# Permeability and bandwidth of a magnetic thin film for integrated inductors

A magnetic film placed next to an inductor winding raises the flux per ampere through its relative permeability $\mu$. The same material constants that set $\mu$ at low frequency also set the ferromagnetic resonance frequency $f_{FMR}$. For a film with in-plane uniaxial anisotropy, driven along its hard axis, the two are tied together by

$$(\mu_s-1)\,f_{FMR}^2=\left(\frac{\gamma\mu_0}{2\pi}\right)^2 M_s\,(M_s+H_k).$$

Here $\mu_s$ is the static relative permeability, $M_s$ the saturation magnetization, $H_k$ the anisotropy field and $\gamma$ the gyromagnetic ratio. The derivation below leads to this relation, to the largest permeability that a required resonance frequency allows, and to the effect of damping.

## Premises and conventions

SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. Both $M_s$ and $H_k$ are in A/m, and $\gamma>0$ is in rad/(s T). The film normal is $z$, the easy axis is $x$ and the in-plane hard axis is $y$. The premises are:

1. The film is a homogeneous medium with one uniform magnetization $\mathbf M$ of fixed length $M_s$. For a granular film, $\mathbf M$ is the average over the magnetic grains and the oxide between them, and the grain moments turn together.
2. The film is laterally unbounded, so in-plane magnetization creates no demagnetizing field.
3. The anisotropy is uniaxial with energy density constant $K_u>0$. There is no static applied field, and $\mathbf M$ rests along $+x$.
4. The drive is a field $h(t)$ along $y$, uniform through the film thickness. Eddy currents are left out of the model.
5. The drive is weak, so terms of second order in $h$ and in the deflection of $\mathbf M$ are dropped.

## Step 1: the effective field

The normal component of $\mathbf B$ is continuous at the film surfaces. With no applied normal field it is zero outside, hence also inside. This gives $\mu_0(H_z+M_z)=0$, so the demagnetizing field is $H_z=-M_z$. The corresponding energy density is $\mu_0M_z^2/2$.

Together with the anisotropy energy and the energy in the drive field, the energy density is

$$u=K_u\left(1-\frac{M_x^2}{M_s^2}\right)+\frac{\mu_0M_z^2}{2}-\mu_0M_y h .$$

The effective field is $\mathbf H_{eff}=-(1/\mu_0)\,\partial u/\partial\mathbf M$. Its components are

$$H_x=\frac{2K_u}{\mu_0M_s^2}M_x,\qquad H_y=h,\qquad H_z=-M_z .$$

Define the anisotropy field by

$$H_k=\frac{2K_u}{\mu_0M_s}.$$

Then $H_x=H_kM_x/M_s$, which equals $H_k$ when $\mathbf M$ lies along the easy axis.

## Step 2: the linearized equation of motion

Without damping, the magnetization obeys

$$\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{eff}.$$

Write $\mathbf M=(M_x,m_y,m_z)$ with small $m_y$ and $m_z$. The fixed length gives $M_x=\sqrt{M_s^2-m_y^2-m_z^2}$, which equals $M_s$ to first order. The two transverse components of the cross product are then, to first order,

$$(\mathbf M\times\mathbf H_{eff})_y=m_zH_x-M_xH_z=(H_k+M_s)\,m_z,$$

$$(\mathbf M\times\mathbf H_{eff})_z=M_xH_y-m_yH_x=M_sh-H_km_y .$$

It is convenient to express the fields as angular frequencies:

$$\omega_M=\gamma\mu_0M_s,\qquad \omega_K=\gamma\mu_0H_k .$$

The equations of motion become

$$\dot m_y=-(\omega_M+\omega_K)\,m_z,\qquad \dot m_z=\omega_K m_y-\omega_M h .$$

The two coefficients describe two stiffnesses. A deflection within the plane is opposed by the anisotropy, represented by $\omega_K$. A deflection out of the plane is opposed by the anisotropy and the demagnetizing field together, represented by $\omega_M+\omega_K$.

## Step 3: static permeability

For a constant drive, both time derivatives vanish. The first equation gives $m_z=0$, and the second gives $m_y=(\omega_M/\omega_K)h$. The static susceptibility is therefore

$$\chi_s=\mu_s-1=\frac{\omega_M}{\omega_K}=\frac{M_s}{H_k}.$$

The energy gives the same result independently. Let $\mathbf M$ turn in the plane by an angle $\varphi$ from the easy axis. Then

$$u(\varphi)=K_u\sin^2\varphi-\mu_0M_sh\sin\varphi,$$

$$\frac{du}{d\varphi}=\mu_0M_s\cos\varphi\,(H_k\sin\varphi-h).$$

For $|h|<H_k$ the derivative vanishes at $\sin\varphi=h/H_k$. The second derivative there is $\mu_0M_sH_k\cos^2\varphi>0$, so this is a minimum. The magnetization along the drive is $M_s\sin\varphi=(M_s/H_k)h$, in agreement with the torque calculation.

## Step 4: resonance and frequency response

Differentiate the equation for $\dot m_y$ once more and insert the equation for $\dot m_z$:

$$\ddot m_y=-(\omega_M+\omega_K)(\omega_Km_y-\omega_Mh).$$

Rearranged, this is a driven oscillator:

$$\ddot m_y+\omega_0^2m_y=\omega_M(\omega_M+\omega_K)h,\qquad \omega_0^2=\omega_K(\omega_M+\omega_K).$$

The ferromagnetic resonance frequency is thus

$$f_{FMR}=\frac{\omega_0}{2\pi}=\frac{\gamma\mu_0}{2\pi}\sqrt{H_k(M_s+H_k)} .$$

For a sinusoidal drive at frequency $f=\omega/2\pi$, the second derivative becomes multiplication by $-\omega^2$. The undamped susceptibility is

$$\chi(f)=\frac{\omega_M(\omega_M+\omega_K)}{\omega_0^2-\omega^2}=\frac{\chi_s}{1-(f/f_{FMR})^2}.$$

## Step 5: the permeability-bandwidth relation

Multiply the static susceptibility by the squared resonance frequency:

$$\chi_s\omega_0^2=\frac{\omega_M}{\omega_K}\,\omega_K(\omega_M+\omega_K)=\omega_M(\omega_M+\omega_K).$$

The in-plane stiffness $\omega_K$ cancels as a factor. It survives in the sum, where it adds to the out-of-plane stiffness. Division by $(2\pi)^2$ gives the result:

$$\boxed{(\mu_s-1)f_{FMR}^2=\left(\frac{\gamma\mu_0}{2\pi}\right)^2M_s(M_s+H_k)}$$

To see the trade-off at fixed $M_s$, eliminate $H_k=M_s/\chi_s$ and define $f_M=\gamma\mu_0M_s/2\pi$. Then

$$\left(\frac{f_{FMR}}{f_M}\right)^2=\frac1{\chi_s}+\frac1{\chi_s^2}.$$

Both terms on the right fall as $\chi_s$ rises. At fixed saturation magnetization, a higher static permeability therefore forces a lower resonance frequency.

The condition of fixed $M_s$ matters. If $M_s$ is raised at fixed $H_k$, then $\chi_s=M_s/H_k$ and $f_{FMR}$ both increase.

### Raising the anisotropy

Let the anisotropy field increase from $H_k$ to $rH_k$, with $r>1$ and $M_s$ unchanged. The susceptibility falls by the factor $r$, while the resonance frequency rises by

$$\frac{f_{FMR}'}{f_{FMR}}=\sqrt{r\,\frac{M_s+rH_k}{M_s+H_k}}>\sqrt r .$$

The product $\chi_sf_{FMR}^2$ rises by $(M_s+rH_k)/(M_s+H_k)$. Its relative excess over $f_M^2$ is $H_k/M_s=1/\chi_s$, so the product tends to $f_M^2$ as $\chi_s$ grows.

### Largest permeability for a required resonance

Suppose that a design requires $f_{FMR}\ge f_t$. Because $f_{FMR}$ falls with $\chi_s$, the largest allowed susceptibility is reached at $f_{FMR}=f_t$. With $q=f_t/f_M$, the trade-off becomes

$$q^2\chi_s^2-\chi_s-1=0.$$

The product of its roots is negative, so one root is positive:

$$\chi_{max}=\frac{1+\sqrt{1+4q^2}}{2q^2}.$$

The anisotropy field that realizes it is $H_k=M_s/\chi_{max}$.

### From resonance to usable band

Below resonance, the undamped susceptibility rises with frequency. If a relative rise $\delta$ is permitted, the band edge $f_\delta$ satisfies $1/(1-f_\delta^2/f_{FMR}^2)=1+\delta$, which gives

$$f_\delta=f_{FMR}\sqrt{\frac{\delta}{1+\delta}} .$$

This edge is a fixed fraction of $f_{FMR}$ for a given $\delta$. The product $\chi_sf_\delta^2$ is then the boxed result multiplied by $\delta/(1+\delta)$.

## Step 6: damping

Add Gilbert damping with dimensionless constant $\alpha>0$:

$$\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{eff}+\frac{\alpha}{M_s}\mathbf M\times\frac{d\mathbf M}{dt}.$$

To first order, the added term has the components $-\alpha\dot m_z$ along $y$ and $+\alpha\dot m_y$ along $z$. With time dependence $e^{i\omega t}$, the equations become

$$i\omega m_y=-(a+i\alpha\omega)m_z,\qquad a=\omega_M+\omega_K,$$

$$i\omega m_z=(\omega_K+i\alpha\omega)m_y-\omega_Mh .$$

The first equation gives $m_z=-i\omega m_y/(a+i\alpha\omega)$. Insertion into the second yields

$$\chi(\omega)=\frac{\omega_M(a+i\alpha\omega)}{(\omega_K+i\alpha\omega)(a+i\alpha\omega)-\omega^2}.$$

At $\omega=0$ this is again $\omega_M/\omega_K$, so damping leaves $\mu_s$ unchanged. The real part of the denominator is $\omega_Ka-(1+\alpha^2)\omega^2$. Define the damped resonance $f_r$ as the frequency at which this real part vanishes. Then

$$f_r=\frac{f_{FMR}}{\sqrt{1+\alpha^2}},\qquad (\mu_s-1)f_r^2=\frac{1}{1+\alpha^2}\left(\frac{\gamma\mu_0}{2\pi}\right)^2M_s(M_s+H_k).$$

With this definition, damping lowers the product. The boxed value is its upper bound at given $M_s$ and $H_k$.

The loss follows from the reciprocal susceptibility:

$$\frac1\chi=\frac1{\omega_M}\left(\omega_K+i\alpha\omega-\frac{\omega^2}{a+i\alpha\omega}\right).$$

Write $\chi=\chi'-i\chi''$, where $\chi''>0$ means absorption. Then $1/\chi=(\chi'+i\chi'')/|\chi|^2$, and the ratio of the imaginary to the real part of $1/\chi$ is the loss ratio. Multiplying both parts by $\omega_M(a^2+\alpha^2\omega^2)$ gives

$$\frac{\chi''}{\chi'}=\frac{\alpha\omega\,[a^2+(1+\alpha^2)\omega^2]}{\omega_K(a^2+\alpha^2\omega^2)-a\omega^2}.$$

This ratio concerns the magnetic contribution to the flux, not the resistance of the winding.

## Numerical illustration: a granular film with raised anisotropy

Consider a model granular film of the CoFeHfO kind, in two versions that differ in their anisotropy field. All material parameters are assumed, so the results belong to the model. The assumed saturation is $\mu_0M_s=$ 1.2 T, the assumed Landé factor is $g=$ 2.1, and the assumed damping constant is $\alpha=$ 0.02. The assumed anisotropy fields are $\mu_0H_k=$ 6 mT for film A and 24 mT for film B.

The gyromagnetic ratio follows from $\gamma=g\mu_B/\hbar$, where $\mu_B$ is the Bohr magneton. This gives $\gamma/2\pi=$ 29.4 GHz/T and $f_M=$ 35.3 GHz.

The permitted rise of the undamped susceptibility is set to $\delta=$ 10 %, and the loss ratio is evaluated at an operating frequency of 1 GHz.

| Quantity | Film A | Film B |
|---|---:|---:|
| Static permeability $\mu_s$ | 201 | 51 |
| $f_{FMR}$ (GHz) | 2.50 | 5.04 |
| $(\mu_s-1)f_{FMR}^2$ (GHz²) | 1250 | 1270 |
| Band edge $f_\delta$ (GHz) | 0.754 | 1.52 |
| Loss ratio $\chi''/\chi'$ | 0.135 | 0.0295 |

The anisotropy field is raised by the factor 4, and $\mu_s-1$ falls by the same factor. The resonance frequency rises by the factor 2.01, and the product rises by the factor 1.015. The operating frequency lies above the band edge of film A and below that of film B. The loss ratio at this frequency is lower in film B. The higher anisotropy thus buys bandwidth and a lower loss ratio at 1 GHz, at the cost of permeability.

The inverse formula selects an intermediate film. For a required resonance of 4 GHz at the same $M_s$, the largest static permeability is $\mu_s=$ 79.7. It is reached at $\mu_0H_k=$ 15.2 mT.

The resonance frequency $f_{FMR}$ without damping is plotted against the static permeability $\mu_s$, with $\mu_0M_s=$ 1.2 T and $g=$ 2.1 held fixed and $H_k$ varying along the curve. The curve falls through the points of films B and A, and between them it crosses the required 4 GHz at the largest allowed permeability.

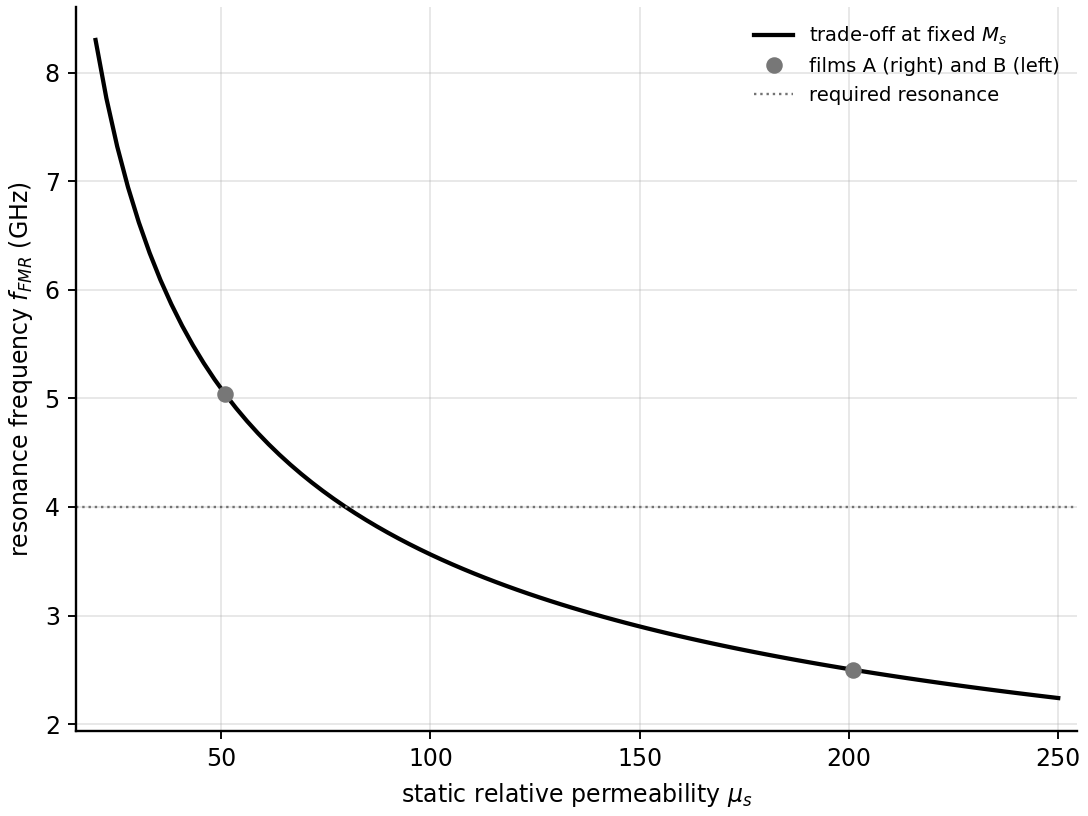

